## Shared contact area of two offset circular pads

**Question**

In a hybrid bond, a circular copper pad of radius $a$ on one die faces an equal copper pad on the other die. The placement is slightly off, so the two pad centres are a distance $d$ apart, measured in the bonding plane. How much area do the pads share?

The shared fraction is 1 at $d=0$ and 0 at $d=2a$. My guess was to join these points by a straight line, $1-d/(2a)$, which would leave half of the pad in contact when the offset equals one full radius. Is the straight line right? If it isn't, what replaces it, how quickly does contact fall for a small offset, and what is left at $d=a$?

---

**Answer**

The straight line has the right end points, but it is too high everywhere between them. For $0\le d\le 2a$ the shared area is

$$
A(d)=2a^2\arccos\frac{d}{2a}-\frac d2\sqrt{4a^2-d^2},
$$

and for small $d$ the contact fraction starts to fall as $1-2d/(\pi a)$. The derivation below needs plane geometry and one integral. It then returns to your straight line and to the case $d=a$.

### Premises and conventions

1. Both pad faces are flat and lie in one common plane, the bonding plane.
2. Each face is a full disc of radius $a$, rim included.
3. Copper touches copper at every point of the plane that belongs to both discs, and nowhere else. The contact area $A$ is therefore the area of the intersection of the discs.
4. The offset $d\ge 0$ is the distance between the disc centres. Angles are in radians, and $\arccos$ takes values from $0$ to $\pi$.

The contact fraction is the contact area divided by the area of one pad:

$$
f=\frac{A}{\pi a^2}.
$$

### Step 1: one distance describes the misalignment

Let the offset vector have in-plane components $d_x$ and $d_y$. Rotating the coordinate axes changes no area, so we may turn the $x$ axis along the offset vector. What remains is its length,

$$
d=\sqrt{d_x^2+d_y^2}.
$$

A twist of the die needs no separate treatment. Turning a disc about its own centre maps the disc onto itself, so the twist acts through the displacement of the pad centres. Take a rigid die turned by an angle $\theta$ about a fixed point, with a pad centre at distance $R$ from that point. If the pads were aligned before the turn, the offset afterwards satisfies

$$
d^2=R^2\left[(1-\cos\theta)^2+\sin^2\theta\right]
=2R^2(1-\cos\theta)=4R^2\sin^2\frac{\theta}{2},
$$

so $d=2R\,|\sin(\theta/2)|$. If the die is also shifted, the shift vector is added to this displacement vector before the length is taken. In each case the pair of pads sees one number, $d$.

If $d>2a$, the discs have no common point. A common point would lie within $a$ of both centres, and the triangle inequality would then give $d\le 2a$. Hence $A=0$ for $d>2a$, and we can concentrate on $0\le d\le 2a$.

### Step 2: find where the rims cross

Put one centre at $(0,0)$ and the other at $(d,0)$. For $0<d<2a$, a point on both rims satisfies

$$
x^2+y^2=a^2,\qquad (x-d)^2+y^2=a^2.
$$

Subtracting the second equation from the first gives

$$
x^2-(x-d)^2=0
\quad\Longrightarrow\quad
2dx-d^2=0
\quad\Longrightarrow\quad
x=\frac d2 .
$$

The division by $d$ is allowed because $d>0$. Inserting this $x$ in the first equation gives $y=\pm h$, with

$$
h=\sqrt{a^2-\frac{d^2}{4}}=\frac12\sqrt{4a^2-d^2}.
$$

The two crossing points are joined by a vertical chord of length

$$
c=2h=\sqrt{4a^2-d^2}.
$$

This common chord will reappear as the rate at which contact is lost.

### Step 3: cut the shared region into two equal halves

The shared region is a lens. Cut it along the line $x=d/2$. On the right of the cut, where $x\ge d/2$, compare the squared distances of a point from the two centres:

$$
\left[(x-d)^2+y^2\right]-\left[x^2+y^2\right]=d(d-2x)\le 0 .
$$

The point is at least as close to the right-hand centre as to the left-hand one. So if it lies in the left-hand disc, it also lies in the right-hand disc. The right half of the lens is therefore

$$
x\ge \frac d2,\qquad x^2+y^2\le a^2 ,
$$

which is a segment of a single disc, cut off by the common chord.

The reflection $x\to d-x$ exchanges the two discs. It also exchanges the two halves of the lens, and it preserves area. The cut itself is a line and has no area. If $S$ denotes the area of the segment, then

$$
A=2S .
$$

### Step 4: integrate the segment

At a given $x$ between $d/2$ and $a$, the segment extends from $y=-\sqrt{a^2-x^2}$ to $y=+\sqrt{a^2-x^2}$. Its area is

$$
S=\int_{d/2}^{a}2\sqrt{a^2-x^2}\,dx .
$$

Substitute $x=a\cos\varphi$. Then $dx=-a\sin\varphi\,d\varphi$. The lower limit $x=d/2$ becomes

$$
\varphi_0=\arccos\frac{d}{2a},
$$

and the upper limit $x=a$ becomes $\varphi=0$. Since $0\le\varphi\le\pi/2$, the sine is not negative, and $\sqrt{a^2-x^2}=a\sin\varphi$. The minus sign in $dx$ reverses the limits:

$$
S=2a^2\int_0^{\varphi_0}\sin^2\varphi\,d\varphi .
$$

With $\sin^2\varphi=\tfrac12(1-\cos2\varphi)$,

$$
S=a^2\left[\varphi-\frac12\sin2\varphi\right]_0^{\varphi_0}
=a^2\left(\varphi_0-\sin\varphi_0\cos\varphi_0\right).
$$

The two terms have a direct meaning. The first is the area of a circular sector with opening angle $2\varphi_0$. The second is the area of the triangle between the disc centre and the common chord. Sector minus triangle leaves the segment.

To return to $d$, use

$$
\cos\varphi_0=\frac{d}{2a},\qquad
\sin\varphi_0=\frac{h}{a}=\frac{\sqrt{4a^2-d^2}}{2a}.
$$

Their product is $d\sqrt{4a^2-d^2}/(4a^2)$, so

$$
S=a^2\arccos\frac{d}{2a}-\frac d4\sqrt{4a^2-d^2}.
$$

Doubling this gives the shared area:

$$
\boxed{A(d)=2a^2\arccos\frac{d}{2a}-\frac d2\sqrt{4a^2-d^2}},
\qquad 0\le d\le 2a .
$$

The end points were set aside in Step 2, so check them directly. At $d=0$ the discs coincide and share $\pi a^2$. The formula gives $2a^2(\pi/2)=\pi a^2$. At $d=2a$ the discs touch in a single point, which has no area. The formula gives $2a^2\arccos 1-0=0$. It therefore holds on the whole closed interval.

### Step 5: find how fast contact is lost

Differentiate the two terms separately, for $0<d<2a$. For the first term, the chain rule gives

$$
\frac{d}{dd}\left[2a^2\arccos\frac{d}{2a}\right]
=-\frac{2a^2}{\sqrt{1-d^2/(4a^2)}}\,\frac{1}{2a}
=-\frac{2a^2}{c}.
$$

For the second term, $dc/dd=-d/c$, so

$$
\frac{d}{dd}\left[-\frac d2\,c\right]
=-\frac c2+\frac{d^2}{2c}.
$$

Add them and use $c^2=4a^2-d^2$:

$$
\frac{dA}{dd}
=\frac{-4a^2-c^2+d^2}{2c}
=\frac{-2c^2}{2c}
=-c=-\sqrt{4a^2-d^2}.
$$

The shared area falls at a rate equal to the length of the common chord. This chord has length $2a$ when the pads are aligned and shrinks to zero when they are about to separate. The loss is therefore fastest at the start, which a straight line cannot reproduce.

It is convenient to measure the offset in pad radii, $u=d/a$. The contact fraction and its slope are

$$
f(u)=\frac2\pi\arccos\frac u2-\frac{u}{2\pi}\sqrt{4-u^2},
\qquad
f'(u)=-\frac{\sqrt{4-u^2}}{\pi}.
$$

The radius has dropped out. Two pairs of pads with different radii but the same ratio $d/a$ have the same contact fraction.

### Step 6: small offsets, with a bound on the remainder

At $u=0$ the fraction is 1 and its slope, taken from the side $u>0$, is $-2/\pi$. The tangent there is

$$
f_{\rm lin}(u)=1-\frac{2u}{\pi}=1-\frac{2d}{\pi a}.
$$

To see what has been left out, integrate the slope from zero:

$$
f(u)=1-\frac1\pi\int_0^u\sqrt{4-s^2}\,ds .
$$

Subtract the tangent, writing $2u$ as the integral of the constant 2:

$$
f(u)-f_{\rm lin}(u)=\frac1\pi\int_0^u\left(2-\sqrt{4-s^2}\right)ds .
$$

Multiplying and dividing the integrand by $2+\sqrt{4-s^2}$ turns it into

$$
2-\sqrt{4-s^2}=\frac{s^2}{2+\sqrt{4-s^2}} .
$$

For $0\le s\le 2$ the denominator lies between 2 and 4. The integrand therefore lies between $s^2/4$ and $s^2/2$, and integration gives

$$
\frac{u^3}{12\pi}\le f(u)-f_{\rm lin}(u)\le\frac{u^3}{6\pi},
\qquad 0\le u\le 2 .
$$

So the remainder is of third order in the offset. It is not negative, which means that the tangent never overstates the contact.

The first-order term depends on the length of the offset vector, not on its sign. For a displacement $d_x$ along one axis, the small-offset law reads $1-2|d_x|/(\pi a)$. The fraction has a corner at perfect alignment, and the first small displacement in any direction already costs area in proportion to its length.

### Step 7: a second route to the same slope

The factor $2/\pi$ can also be understood without the arccosine. Slice both pads into thin strips parallel to the offset. At height $y$, each pad has a strip of length

$$
\ell(y)=2\sqrt{a^2-y^2},\qquad -a\le y\le a .
$$

The strip of the second pad is the strip of the first, moved along its own direction by $d$. If $\ell\ge d$, the two strips share the length $\ell-d$, and the length lost is $d$. If $\ell<d$, they share nothing, and the length lost is $\ell$. In both cases the loss is the smaller of $\ell$ and $d$.

The condition $\ell\ge d$ is the same as $|y|\le h$. Integrating the shared length over these heights gives

$$
A=\int_{-h}^{h}\left(2\sqrt{a^2-y^2}-d\right)dy
=2a^2\arcsin\frac ha+2h\sqrt{a^2-h^2}-2hd .
$$

Since $\sqrt{a^2-h^2}=d/2$, the last two terms combine to $-hd$. The angle $\arcsin(h/a)$ has sine $h/a$ and cosine $d/(2a)$, so it is the angle $\varphi_0$ of Step 4. The result is $A=2a^2\varphi_0-hd$, in agreement with the boxed formula.

The strips also bracket the lost area. No strip loses more than $d$, and the strips span a total height $2a$. The strips with $|y|\le h$ each lose the full $d$, and they span a height $2h$. Hence

$$
2hd\le \pi a^2-A\le 2ad .
$$

As $d\to0$, $h\to a$, and both bounds divided by $d$ tend to $2a$. The lost area is $2ad$ to first order. Dividing by $\pi a^2$ returns the lost fraction $2d/(\pi a)$.

This also shows what your straight line describes. A square pad of side $2a$, shifted parallel to a side, has strips that all have length $2a$. Each loses $d$, and the shared fraction is $1-d/(2a)$. The strips of a circular pad have the mean length

$$
\bar\ell=\frac{\pi a^2}{2a}=\frac{\pi a}{2},
$$

which is shorter than $2a$ because $\pi<4$. The same small shift therefore removes a larger fraction, $d/\bar\ell=2d/(\pi a)$.

### Step 8: why the straight line is too high

Let $g$ be the amount by which your straight line exceeds the contact fraction:

$$
g(u)=1-\frac u2-f(u),\qquad
g'(u)=\frac{\sqrt{4-u^2}}{\pi}-\frac12 .
$$

The end values are $g(0)=g(2)=0$. The derivative vanishes when $\sqrt{4-u^2}=\pi/2$, that is, at

$$
u_*=\sqrt{4-\frac{\pi^2}{4}} .
$$

Below $u_*$ the derivative is positive, and above it the derivative is negative. So $g$ rises from zero, reaches its largest value at $u_*$, and falls back to zero at $u=2$. It is positive at every point in between. Together with Step 6 this gives

$$
1-\frac{2d}{\pi a}<f<1-\frac{d}{2a},
\qquad 0<d<2a .
$$

The left-hand line is the tangent at perfect alignment. The right-hand line is your interpolation. The contact fraction runs between them.

The offset $d/a$ runs from 0 to 2 in the plot, which shows the contact fraction together with the two lines and holds for any pad radius. The overlap curve leaves perfect alignment along the tangent, then bends away from it and meets your straight line again at $d=2a$. At the marked offset $d=a$ it is still closer to the tangent than to the straight line.

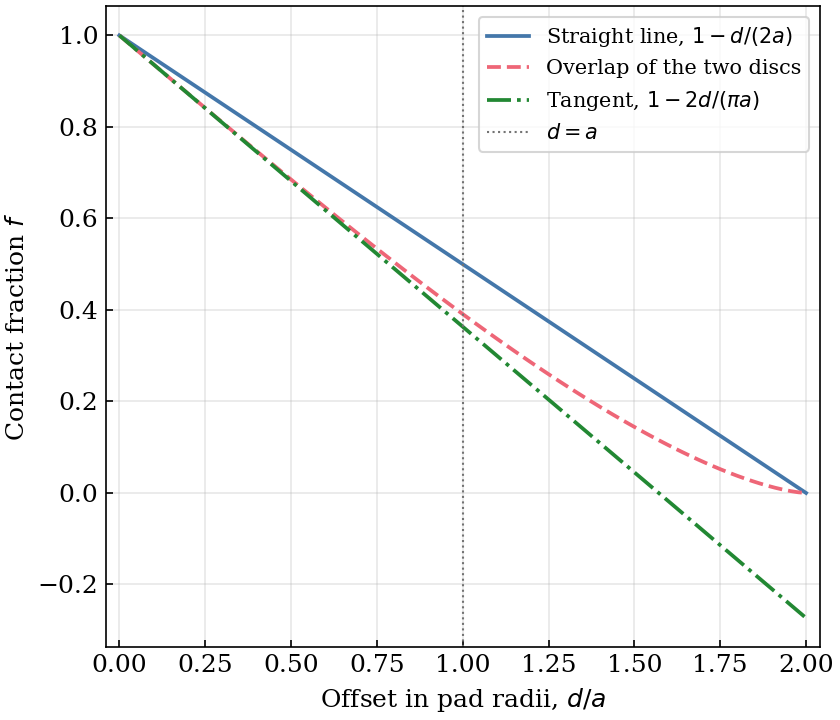

### Numerical illustration: copper pads offset by one full radius

Take two copper pads of radius $a=$ 500 nm, with their centres offset by $d=a$. In the formula, $d/(2a)=1/2$, so the arccosine is $\pi/3$, and the square root is $\sqrt3\,a$. This gives

$$
A(a)=\left(\frac{2\pi}{3}-\frac{\sqrt3}{2}\right)a^2,
\qquad
f(1)=\frac23-\frac{\sqrt3}{2\pi}.
$$

Each pad has an area of 7.85 × 10⁵ nm². The shared area is 3.07 × 10⁵ nm², which is a contact fraction of 0.391. The three expressions compare as follows at this offset:

| Expression | Contact fraction at $d=a$ |
|---|---|
| Tangent, $1-2d/(\pi a)$ | 0.363 |
| Overlap of the two discs | 0.391 |
| Straight line, $1-d/(2a)$ | 0.500 |

The tangent lies below the overlap by 0.0276. Step 6 requires this difference to lie between $1/(12\pi)$, which is 0.0265, and $1/(6\pi)$, which is 0.0531, and it does. Your straight line lies above the overlap by 0.109.

So an offset of one full radius leaves the copper pads with 39.1 % of their face area in contact, rather than half.